# Hobson's theorem, spherical Gaussians and a manganese 3d form factor

## Conventions

A position is $\mathbf r=(x_1,x_2,x_3)=(x,y,z)$, with length $r$. A basis function has a centre $\mathbf A$ and an exponent $a>0$. With $\mathbf r_A=\mathbf r-\mathbf A$, the s-type Gaussian is

$$g=e^{-ar_A^2}.$$

The operator $\nabla=(\partial_1,\partial_2,\partial_3)$ differentiates with respect to $\mathbf r$, and $\nabla_A$ with respect to $\mathbf A$. For a polynomial $P$, the operator $P(\nabla)$ results from replacing each $x_j$ by $\partial_j$.

A **solid harmonic** of degree $l$ is a homogeneous polynomial of degree $l$ with $\nabla^2P=0$. The real solid harmonics $S_{lm}$, $m=-l,\dots,l$, are normalised on the unit sphere by

$$\oint S_{lm}S_{lm'}\,d\Omega=\frac{4\pi}{2l+1}\,\delta_{mm'}.$$

For $l=2$ they are

$$S_{20}=z^2-\tfrac12(x^2+y^2),\qquad S_{22}=\tfrac{\sqrt3}{2}(x^2-y^2),$$

$$S_{21}=\sqrt3\,xz,\qquad S_{2,-1}=\sqrt3\,yz,\qquad S_{2,-2}=\sqrt3\,xy.$$

A **Cartesian Gaussian** is $g$ multiplied by powers of the components of $\mathbf r_A$. A **Hermite Gaussian** is $g$ differentiated with respect to the components of $\mathbf A$. Combining either kind with the coefficients of a solid harmonic gives the **spherical Cartesian Gaussian** $G_{lm}$ and the **spherical Hermite Gaussian** $\Lambda_{lm}$:

$$G_{lm}=S_{lm}(\mathbf r_A)\,g,\qquad \Lambda_{lm}=S_{lm}(\nabla_A)\,g.$$

## Part I. Multiplying and differentiating

> **Predict.** One derivative of $g$ brings down one power of a coordinate. Do two derivatives bring down two powers and nothing else? Decide for $x^2$ and for $xy$ separately before reading on.

### Problem 1. The quadratic case

Let $P=\sum_{jk}C_{jk}x_jx_k$ with a constant symmetric matrix $C$. Find the condition under which $P(\nabla_A)g$ is a constant multiple of $P(\mathbf r_A)g$.

**Solution.** Write $x_{Aj}=x_j-A_j$. Since $\partial x_{Aj}/\partial A_k=-\delta_{jk}$,

$$\frac{\partial g}{\partial A_j}=2a\,x_{Aj}\,g,\qquad \frac{\partial^2g}{\partial A_j\,\partial A_k}=\left(4a^2x_{Aj}x_{Ak}-2a\,\delta_{jk}\right)g.$$

Multiply the second equation by $C_{jk}$ and sum. With $\nabla^2P=2\operatorname{tr}C$, the result is

$$P(\nabla_A)\,g=\left[4a^2P(\mathbf r_A)-a\,\nabla^2P\right]g.$$

For $P=x^2$ the Hermite Gaussian contains the extra s-type term $-2ag$. For $P=xy$ there is no such term, and for $P=x^2-y^2$ the two extra terms cancel. A constant cannot be a nonzero multiple of a homogeneous quadratic, so the required condition is $\nabla^2P=0$. All five $S_{2m}$ satisfy it, which gives $\Lambda_{2m}=(2a)^2G_{2m}$.

> **Predict.** To reach every degree by induction, you need to lower the degree of a solid harmonic by one while keeping its Laplacian zero. Which operation does that?

### Problem 2. Two tools

(a) Let $f(r)$ be continuously differentiable for $r>0$, and define

$$D=\frac1r\frac{d}{dr}.$$

Express $\partial_jf$ through $Df$.

(b) Let $P$ be a solid harmonic of degree $l\ge1$, and let $P_j=\partial_jP$. Show that each $P_j$ is a solid harmonic of degree $l-1$, the zero polynomial included, and express $P(\nabla)$ through the operators $P_j(\nabla)$.

**Solution.** (a) From $\partial_jr=x_j/r$ and the chain rule,

$$\partial_jf=x_j\,Df.\tag{1}$$

The function $Df$ again depends on position through $r$ alone, so the rule can be reused as often as $f$ can be differentiated.

(b) Differentiation lowers the degree of each monomial by one or removes the monomial, so $P_j$ is homogeneous of degree $l-1$. Derivatives commute, so $\nabla^2P_j=\partial_j\nabla^2P=0$. The operation sought is therefore differentiation itself.

Next differentiate $P(\lambda\mathbf r)=\lambda^lP(\mathbf r)$ with respect to $\lambda$ at $\lambda=1$. This gives Euler's relation

$$\sum_jx_jP_j(\mathbf r)=l\,P(\mathbf r).\tag{2}$$

Equation (2) is an identity between polynomials. It stays true when the commuting variables $x_j$ are replaced by the commuting operators $\partial_j$:

$$P(\nabla)=\frac1l\sum_j\partial_j\,P_j(\nabla).\tag{3}$$

> **Predict.** Suppose $P_j(\nabla)f$ equals $P_j(\mathbf r)$ times a radial function. The remaining derivative in (3) then produces two terms by the product rule. Which of them vanishes after the sum over $j$?

### Problem 3. Hobson's theorem

Let $P$ be a solid harmonic of degree $l$, and let $f(r)$ be $l$ times continuously differentiable for $r>0$. Prove that, for $r>0$,

$$\boxed{P(\nabla)\,f(r)=P(\mathbf r)\left(\frac1r\frac{d}{dr}\right)^{l}f(r).}\tag{4}$$

Then evaluate it for $f=1/r$.

**Solution.** For $l=0$ the polynomial is a constant, and (4) is immediate. Assume (4) for all solid harmonics of degree $l-1$. By Problem 2 it applies to each $P_j$, so (3) gives

$$P(\nabla)f=\frac1l\sum_j\partial_j\left[P_j(\mathbf r)\,D^{l-1}f\right].$$

Use the product rule, and apply (1) to the radial function $D^{l-1}f$:

$$P(\nabla)f=\frac1l\left(\nabla^2P\right)D^{l-1}f+\frac1l\Big(\sum_jx_jP_j\Big)D^lf.$$

The first term vanishes because $P$ is harmonic. By (2) the second equals $P(\mathbf r)D^lf$, which completes the induction. The proof used homogeneity and $\nabla^2P=0$, so (4) holds for each $S_{lm}$ and for any linear combination of them with the same $l$.

For the example, $Dr^{-n}=-n\,r^{-n-2}$. Applying this $l$ times, starting from $n=1$, gives

$$S_{lm}(\nabla)\frac1r=(-1)^l\,(2l-1)!!\;\frac{S_{lm}(\mathbf r)}{r^{2l+1}},$$

where $(2l-1)!!=1\cdot3\cdots(2l-1)$ and $(-1)!!=1$.

> **Predict.** Take a Gaussian for $f$. What does $D$ do to it? Will a factor $(-1)^l$ survive when the derivatives act on the centre instead of the electron coordinate?

### Problem 4. The two spherical Gaussians are one function

Find the relation between $G_{lm}$ and $\Lambda_{lm}$ for every $l$. Use it to reduce an integral over $G_{lm}$ to an integral over $g$.

**Solution.** The Gaussian is an eigenfunction of $D$:

$$De^{-ar^2}=-2a\,e^{-ar^2},\qquad D^le^{-ar^2}=(-2a)^le^{-ar^2}.$$

A shift of origin does not change $\nabla$, so (4) applied about the point $\mathbf A$ reads

$$S_{lm}(\nabla)\,g=(-2a)^l\,S_{lm}(\mathbf r_A)\,g.$$

Both sides are continuous, so the equation extends to $\mathbf r_A=0$. The function $g$ depends on the difference $\mathbf r-\mathbf A$, and each derivative with respect to $\mathbf A$ is therefore minus the corresponding derivative with respect to $\mathbf r$. Every monomial of $S_{lm}$ contains $l$ derivatives, so $S_{lm}(\nabla_A)g=(-1)^lS_{lm}(\nabla)g$. The two signs cancel:

$$\boxed{S_{lm}(\mathbf r_A)\,e^{-ar_A^2}=(2a)^{-l}\,S_{lm}(\nabla_A)\,e^{-ar_A^2}.}\tag{5}$$

Thus $\Lambda_{lm}=(2a)^lG_{lm}$, and after normalisation the spherical Hermite Gaussian and the spherical Cartesian Gaussian are the same function. The factor depends on the exponent. In a sum of Gaussians with different exponents, each term is converted with its own factor.

Now let $W(\mathbf r)$ be continuous, independent of $\mathbf A$ and bounded in magnitude by a polynomial. The Gaussian decay permits differentiation under the integral sign, and (5) gives

$$\int W\,G_{lm}\,d^3r=(2a)^{-l}\,S_{lm}(\nabla_A)\int W\,g\,d^3r.\tag{6}$$

One s-type integral, known as a function of the centre, supplies the integrals for all $l$ and $m$.

## Part II. The Fourier transform

> **Predict.** Put a plane wave in place of $W$. The s-type integral then depends on $\mathbf A$ through a phase factor. What does $S_{lm}(\nabla_A)$ make of that phase factor?

### Problem 5. The transform of a spherical Gaussian

Adopt the unitary convention

$$\tilde\varphi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,\varphi(\mathbf r)\,d^3r,$$

where $\mathbf p$ is a wave vector and $\hbar\mathbf p$ the momentum. Find $\tilde G_{lm}$.

**Solution.** Start from the Gaussian integral

$$\int_{-\infty}^{\infty}e^{-ax^2}e^{-ipx}\,dx=\sqrt{\frac\pi a}\;e^{-p^2/4a}.\tag{7}$$

Substituting $\mathbf r=\mathbf A+\mathbf r_A$ and using (7) for each of the three directions gives

$$\tilde g(\mathbf p)=(2a)^{-3/2}\,e^{-p^2/4a}\,e^{-i\mathbf p\cdot\mathbf A}.$$

Each derivative $\partial/\partial A_j$ multiplies this by $-ip_j$. The operator $S_{lm}(\nabla_A)$ therefore multiplies it by $S_{lm}(-i\mathbf p)$, which equals $(-i)^lS_{lm}(\mathbf p)$ by homogeneity. Equation (6) yields

$$\boxed{\tilde G_{lm}(\mathbf p)=(-i)^l\,(2a)^{-l-3/2}\,S_{lm}(\mathbf p)\,e^{-p^2/4a}\,e^{-i\mathbf p\cdot\mathbf A}.}\tag{8}$$

For $\mathbf A$ at the origin the last factor is 1. The transform is then a spherical Gaussian with the same $l$ and $m$ and with exponent $1/(4a)$. It is real for even $l$ and imaginary for odd $l$, and for a d function its prefactor is negative. From here through Problem 9 the centre is at the origin.

> **Predict.** By Parseval's theorem, $G_{lm}$ and $\tilde G_{lm}$ have the same norm. Replacing $a$ by $1/(4a)$ changes the norm of a Gaussian. Does the power of $2a$ in (8) compensate for the change?

### Problem 6. Norm and size

Normalise $G_{lm}$, check (8) against Parseval's theorem, and find the mean square radius. Write down the density of a normalised d Gaussian.

**Solution.** For $b>0$, the angular normalisation and the radial Gaussian integral give

$$I_l(b)=\int S_{lm}^2\,e^{-br^2}d^3r=\frac{4\pi}{2l+1}\int_0^\infty r^{2l+2}e^{-br^2}dr=\frac{(2l-1)!!}{(2b)^l}\left(\frac\pi b\right)^{3/2}.$$

The squared norm of $G_{lm}$ is $I_l(2a)$. According to (8), that of $\tilde G_{lm}$ is $(2a)^{-2l-3}I_l(1/2a)$. Since $I_l(b)$ is proportional to $b^{-l-3/2}$, we have $I_l(1/b)=b^{2l+3}I_l(b)$, and the two norms agree.

From now on set $b=2a$, the exponent of the density. A factor $r^2$ under the integral is produced by $-\partial/\partial b$, so

$$\langle r^2\rangle=-\frac{I_l'(b)}{I_l(b)}=\frac{l+3/2}{b}=\frac{2l+3}{4a}.$$

For $l=2$ this is $7/(4a)$. The normalised d orbital $G_{2m}/\sqrt{I_2(b)}$ has the density

$$\rho(\mathbf r)=\frac{4b^2}{3}\left(\frac b\pi\right)^{3/2}P(\mathbf r)\,e^{-br^2},\qquad P=S_{2m}^2.\tag{9}$$

An average of such densities has the same form, with $P$ the average of the squares.

## Part III. From the orbital to the form factor

The **form factor** of a density normalised to one is defined as

$$F(\mathbf q)=\mathcal T[\rho]=\int\rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,$$

so that $F(0)=1$. The operation $\mathcal T$ is $(2\pi)^{3/2}$ times the unitary transform. We write $\hat{\mathbf q}=\mathbf q/q$ for the direction of $\mathbf q$ and introduce

$$u=\frac{q^2}{4b}=\frac{q^2}{8a}.$$

> **Predict.** Is the form factor of a d orbital the squared modulus of (8)? Test your answer at $q=0$. Can (8) be applied directly with $S_{2m}^2$ in place of a solid harmonic?

### Problem 7. Extra powers of $r^2$

Answer both questions. Then, for a solid harmonic $H$ of degree $L$, find the transforms of $He^{-br^2}$, $r^2He^{-br^2}$ and $r^4He^{-br^2}$.

**Solution.** For $l=2$ the transform (8) vanishes at the origin, whereas $F(0)=1$, so its squared modulus is not the form factor. Nor can (8) be applied directly to the density: $\nabla^2S_{2m}^2=2\,|\nabla S_{2m}|^2$ is not the zero polynomial, so $S_{2m}^2$ is not harmonic.

For a solid harmonic $H$, however, (8) with exponent $b$ gives

$$\mathcal T[He^{-br^2}]=\left(\frac\pi b\right)^{3/2}\left(\frac{-i}{2b}\right)^{L}H(\mathbf q)\,e^{-u}\equiv T_H.\tag{10}$$

At fixed $\mathbf q$, this depends on $b$ through $b^{-s}e^{-u}$, where $s=L+3/2$. Each application of $-\partial/\partial b$ inserts a factor $r^2$ into the integrand. Using $\partial u/\partial b=-u/b$,

$$-\frac{\partial}{\partial b}\left(b^{-s}e^{-u}\right)=b^{-s-1}(s-u)\,e^{-u},$$

$$\frac{\partial^2}{\partial b^2}\left(b^{-s}e^{-u}\right)=b^{-s-2}\left[(s+1-u)(s-u)-u\right]e^{-u}.$$

The two remaining transforms are therefore

$$\mathcal T[r^2He^{-br^2}]=\frac{s-u}{b}\,T_H,\qquad \mathcal T[r^4He^{-br^2}]=\frac{s(s+1)-2(s+1)u+u^2}{b^2}\,T_H.\tag{11}$$

> **Predict.** To use (10) and (11), the quartic polynomial in (9) has to be split into solid harmonics multiplied by powers of $r^2$. Which degrees $L$ can occur? Which of them contributes at $q=0$?

### Problem 8. The form factor of a d orbital

Write a homogeneous quartic polynomial as

$$P=\kappa\,r^4+r^2H_2+H_4,$$

with a constant $\kappa$ and solid harmonics $H_2$ and $H_4$ of degrees 2 and 4. Find the form factor of the density (9), and evaluate it for the $xy$ orbital.

**Solution.** For a solid harmonic $H$ of degree $L$, the product rule and Euler's relation (2) give

$$\nabla^2\left(r^{2k}H\right)=2k\,(2k+2L+1)\,r^{2k-2}H.$$

The proposed form thus requires $\nabla^2P=20\kappa r^2+14H_2$ and $\nabla^2\nabla^2P=120\kappa$. Solve these in turn:

$$\kappa=\frac{\nabla^2\nabla^2P}{120},\qquad H_2=\frac{\nabla^2P-20\kappa r^2}{14},\qquad H_4=P-\kappa r^4-r^2H_2.$$

With these definitions $\nabla^2H_2=0$ and $\nabla^2H_4=0$, so the decomposition exists for every homogeneous quartic.

Transform the first term by (11) with $s=3/2$, the second by (11) with $s=7/2$, and the third by (10). Homogeneity gives $H_2(\mathbf q)=4bu\,H_2(\hat{\mathbf q})$ and $H_4(\mathbf q)=16b^2u^2H_4(\hat{\mathbf q})$. The powers of $b$ cancel against the prefactor of (9), leaving

$$F=\tfrac43\,e^{-u}\left[\kappa\left(\tfrac{15}{4}-5u+u^2\right)-u\left(\tfrac72-u\right)H_2(\hat{\mathbf q})+u^2H_4(\hat{\mathbf q})\right].$$

At $q=0$ the terms with $L=2$ and $L=4$ vanish, and $F(0)=5\kappa$. A normalised density therefore has $\kappa=1/5$, and

$$F=F_0(u)+\tfrac43\,e^{-u}\left[-u\left(\tfrac72-u\right)H_2(\hat{\mathbf q})+u^2H_4(\hat{\mathbf q})\right],\tag{12}$$

with the isotropic part

$$F_0(u)=\left(1-\tfrac43u+\tfrac4{15}u^2\right)e^{-u}.\tag{13}$$

For the $xy$ orbital, $P=3x^2y^2$ and $\nabla^2P=6(x^2+y^2)$. This confirms $\kappa=1/5$ and gives $H_2=(x^2+y^2-2z^2)/7$. In the polynomial that multiplies $e^{-u}$ in (12), the coefficient of $u$ becomes $-2(\hat q_x^2+\hat q_y^2)$. The coefficient of $u^2$ is $\tfrac43P(\hat{\mathbf q})=4\hat q_x^2\hat q_y^2$. Hence

$$F_{xy}=\left(1-2u\,\hat q_x^2\right)\left(1-2u\,\hat q_y^2\right)e^{-u}.$$

This density is a product of functions of $x$, $y$ and $z$, which allows an independent check. Differentiating (7) with respect to its exponent shows that the normalised function proportional to $x^2e^{-bx^2}$ has the transform $(1-q_x^2/2b)\,e^{-q_x^2/4b}$. Since $q_x^2/2b=2u\hat q_x^2$, the product of the three one-dimensional transforms reproduces $F_{xy}$.

> **Predict.** Average the densities of the $xy$, $yz$ and $xz$ orbitals. Does a part with $L=2$ remain? What remains when all five d orbitals are averaged?

### Problem 9. Cubic sets and the half-filled shell

Call $S_{2,-2}$, $S_{2,-1}$ and $S_{21}$ the $t_{2g}$ set, and $S_{20}$ and $S_{22}$ the $e_g$ set. Find the average form factor of each set and of the whole shell, all with one exponent. Locate the zeros of the shell's form factor.

**Solution.** Squaring the polynomials listed in the conventions and averaging within each set gives

$$P_t=x^2y^2+y^2z^2+z^2x^2,\qquad P_e=\tfrac12\left(x^4+y^4+z^4-P_t\right).$$

Introduce

$$K=x^4+y^4+z^4-\tfrac35r^4.$$

Its Laplacian is $12r^2-12r^2=0$, so $K$ is a solid harmonic of degree 4. With $r^4=x^4+y^4+z^4+2P_t$,

$$P_t=\tfrac15r^4-\tfrac12K,\qquad P_e=\tfrac15r^4+\tfrac34K.$$

Neither average has a part with $L=2$. Equation (12) gives

$$F_t=F_0-\tfrac23\,u^2e^{-u}K(\hat{\mathbf q}),\qquad F_e=F_0+u^2e^{-u}K(\hat{\mathbf q}).\tag{14}$$

Along a cube axis $K(\hat{\mathbf q})=2/5$, and along a body diagonal $K(\hat{\mathbf q})=-4/15$. For $q>0$, therefore, $F_e$ exceeds $F_t$ along an axis and lies below it along a body diagonal.

The five normalised d Gaussians are orthogonal through their angular parts. A Slater determinant with one electron in each, all of the same spin, thus has the sum of the five orbital densities as its density. Since $3P_t+2P_e=r^4$, this half-filled shell is spherical, and its form factor per electron is

$$\tfrac15\left(3F_t+2F_e\right)=F_0(u).$$

By (13) the zeros solve $4u^2-20u+15=0$, so $u_\pm=(5\pm\sqrt{10})/2$, and $F_0$ is negative between them. The first zero lies at

$$q_0=2\sqrt{a\left(5-\sqrt{10}\right)}.\tag{15}$$

With $\langle r^2\rangle=7/(4a)$, the product $q_0\sqrt{\langle r^2\rangle}=\sqrt{7(5-\sqrt{10})}$ equals 3.59 for every exponent. A more compact shell has its first zero at a proportionally larger wave number.

## Part IV. Manganese in MnO

MnO is compiled as a rock-salt solid with type II antiferromagnetic order and a Néel temperature of 118 K (Fischer 2009). We model the fully ordered state with the following premises.

- The manganese sites form the face-centred cubic lattice $\mathbf R=\tfrac c2(n_1,n_2,n_3)$, with integers $n_j$ whose sum is even. The cube edge $c$ has the assumed value 4.4 Å.
- Each site carries the half-filled shell of Problem 9. Its 3d orbitals are single Gaussians with the assumed exponent $a$ = 4 Å⁻².
- The spin direction alternates between successive (111) planes, with the sign $\sigma_{\mathbf R}=(-1)^{(n_1+n_2+n_3)/2}$.
- The spin density, defined as spin-up minus spin-down electron density, is the sum of the site densities with these signs. Oxygen carries none.

A **magnetic reflection** is a wave vector at which all sites contribute in phase to the transform of the spin density.

> **Predict.** Two magnetic reflections have the same length but different directions. Do they have the same amplitude in this model? Would the $e_g$ electrons taken alone give the same amplitude at both?

### Problem 10. The 3d form factor at the magnetic reflections

Find the magnetic reflections and the amplitude per manganese site. Compute the radius $\sqrt{\langle r^2\rangle}$ of the shell and the first zero of its form factor. Tabulate $F_0$, $F_t$ and $F_e$ at several reflections, including two of equal length.

**Solution.** The signs can be written as $\sigma_{\mathbf R}=e^{i\mathbf Q\cdot\mathbf R}$ with $\mathbf Q=\tfrac\pi c(1,1,1)$. As in (8), moving a function to the centre $\mathbf R$ multiplies its transform by $e^{-i\mathbf q\cdot\mathbf R}$. For a finite block of sites, the transform of the spin density is therefore

$$5F_0(u)\sum_{\mathbf R}e^{i(\mathbf Q-\mathbf q)\cdot\mathbf R}.$$

The lattice is generated by $\tfrac c2(0,1,1)$, $\tfrac c2(1,0,1)$ and $\tfrac c2(1,1,0)$. Write $\mathbf q-\mathbf Q=\tfrac{2\pi}{c}(k_1,k_2,k_3)$. All terms are in phase when the sum of each pair of the $k_j$ is an even integer, which means that the $k_j$ are integers, all even or all odd. With $h_j=1+2k_j$, the magnetic reflections are

$$\mathbf q=\frac\pi c\,(h_1,h_2,h_3),\qquad u=\frac{\pi^2\left(h_1^2+h_2^2+h_3^2\right)}{8ac^2},$$

where the $h_j$ are all congruent to 1 or all congruent to 3 modulo 4. At each of them the amplitude per site is $5F_0(u)$.

The model shell has the radius $\sqrt{7/(4a)}$ = 0.661 Å, and (15) places the first zero at $q_0$ = 5.42 Å⁻¹. For (14) we need

$$K(\hat{\mathbf q})=\frac{h_1^4+h_2^4+h_3^4}{\left(h_1^2+h_2^2+h_3^2\right)^2}-\frac35.$$

Equations (13) and (14) then give the model values:

| $(h_1,h_2,h_3)$ | $q$ in Å⁻¹ | $u$ | $F_0$ | $F_t$ | $F_e$ |
|---|---|---|---|---|---|
| $(1,1,1)$ | 1.24 | 0.048 | 0.893 | 0.894 | 0.893 |
| $(3,-1,-1)$ | 2.37 | 0.175 | 0.650 | 0.649 | 0.652 |
| $(1,-3,-3)$ | 3.11 | 0.303 | 0.459 | 0.465 | 0.449 |
| $(3,3,3)$ | 3.71 | 0.430 | 0.309 | 0.331 | 0.277 |
| $(5,1,1)$ | 3.71 | 0.430 | 0.309 | 0.289 | 0.341 |
| $(5,5,5)$ | 6.18 | 1.195 | -0.064 | 0.013 | -0.180 |

At $(1,1,1)$ the amplitude per site is 4.47, compared with 5 for five electrons concentrated at a point. The reflection $(5,5,5)$ lies between the two zeros of $F_0$, so its amplitude has the opposite sign.

The reflections $(3,3,3)$ and $(5,1,1)$ both have $h_1^2+h_2^2+h_3^2=27$, and they share one value of $F_0$. Their directions give $K$ = −0.267 and $K$ = 0.260, respectively. The $e_g$ set alone therefore has the larger form factor at $(5,1,1)$, and the $t_{2g}$ set has the larger one at $(3,3,3)$. In the half-filled shell these differences cancel.

The form factors of the two sets stay close to $F_0$ at small $q$ and fan out as $q$ approaches its first zero $q_0$. The figure shows this for $a$ = 4 Å⁻², with (14) drawn along a cube axis and a body diagonal and with points marking $F_0$ at the tabulated reflections. Along an axis $F_e$ stays positive, and along a diagonal $F_t$ only touches zero, whereas $F_t$ along an axis and $F_e$ along a diagonal share one curve, which changes sign before $F_0$ does.

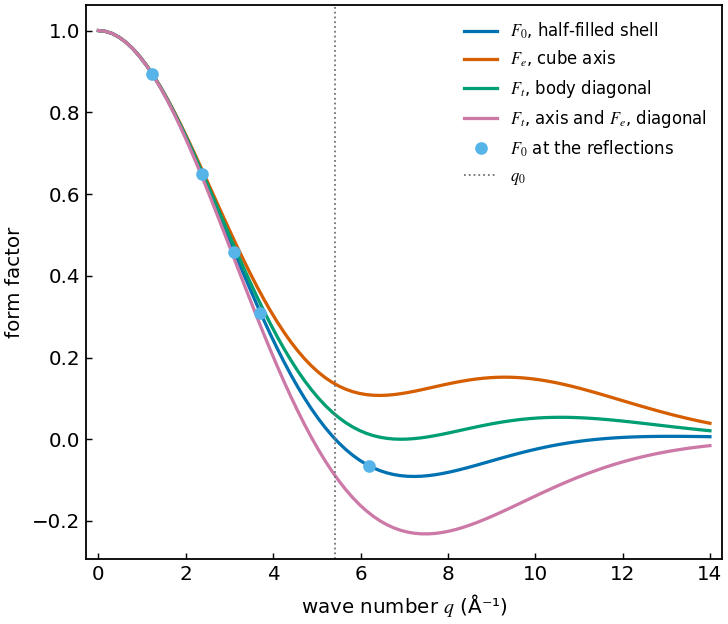

> **Predict.** Reduce the spin carried by the $e_g$ orbitals while leaving the $t_{2g}$ orbitals unchanged. Which of the two reflections of equal length now has the larger form factor?

### Problem 11. Unequal spin in the two sets

Keep the lattice, the order and the exponent of the model. Give each $t_{2g}$ orbital the spin weight 1 and each $e_g$ orbital the weight $w$, with the assumed value $w$ = 0.8. Find the normalised form factor of the site's spin density, and compare $(3,3,3)$ with $(5,1,1)$.

**Solution.** The total weight on a site is $3+2w$. By linearity of the transform and (14),

$$F_w=\frac{3F_t+2wF_e}{3+2w}=F_0(u)+\frac{2(w-1)}{3+2w}\,u^2e^{-u}K(\hat{\mathbf q}).$$

The two reflections have the same $u$, so the isotropic part drops out of their difference:

$$F_w(3,3,3)-F_w(5,1,1)=\frac{2(1-w)}{3+2w}\,u^2e^{-u}\left[K(\hat{\mathbf q}_{511})-K(\hat{\mathbf q}_{333})\right].$$

The bracket is positive, so $(3,3,3)$ has the larger form factor for $0\le w<1$. For the assumed parameters, $F_w$ is 0.3123 at $(3,3,3)$ and 0.3068 at $(5,1,1)$, a difference of 0.0055.

In this model of MnO, with one Gaussian exponent and spin confined to the manganese sites, the whole difference comes from the part of the spin density proportional to $K(\mathbf r)\,e^{-2ar^2}$. That part is a spherical Gaussian of degree 4. By (5) it is a spherical Hermite Gaussian, and by (8) its transform carries the same solid harmonic $K$, evaluated at $\mathbf q$.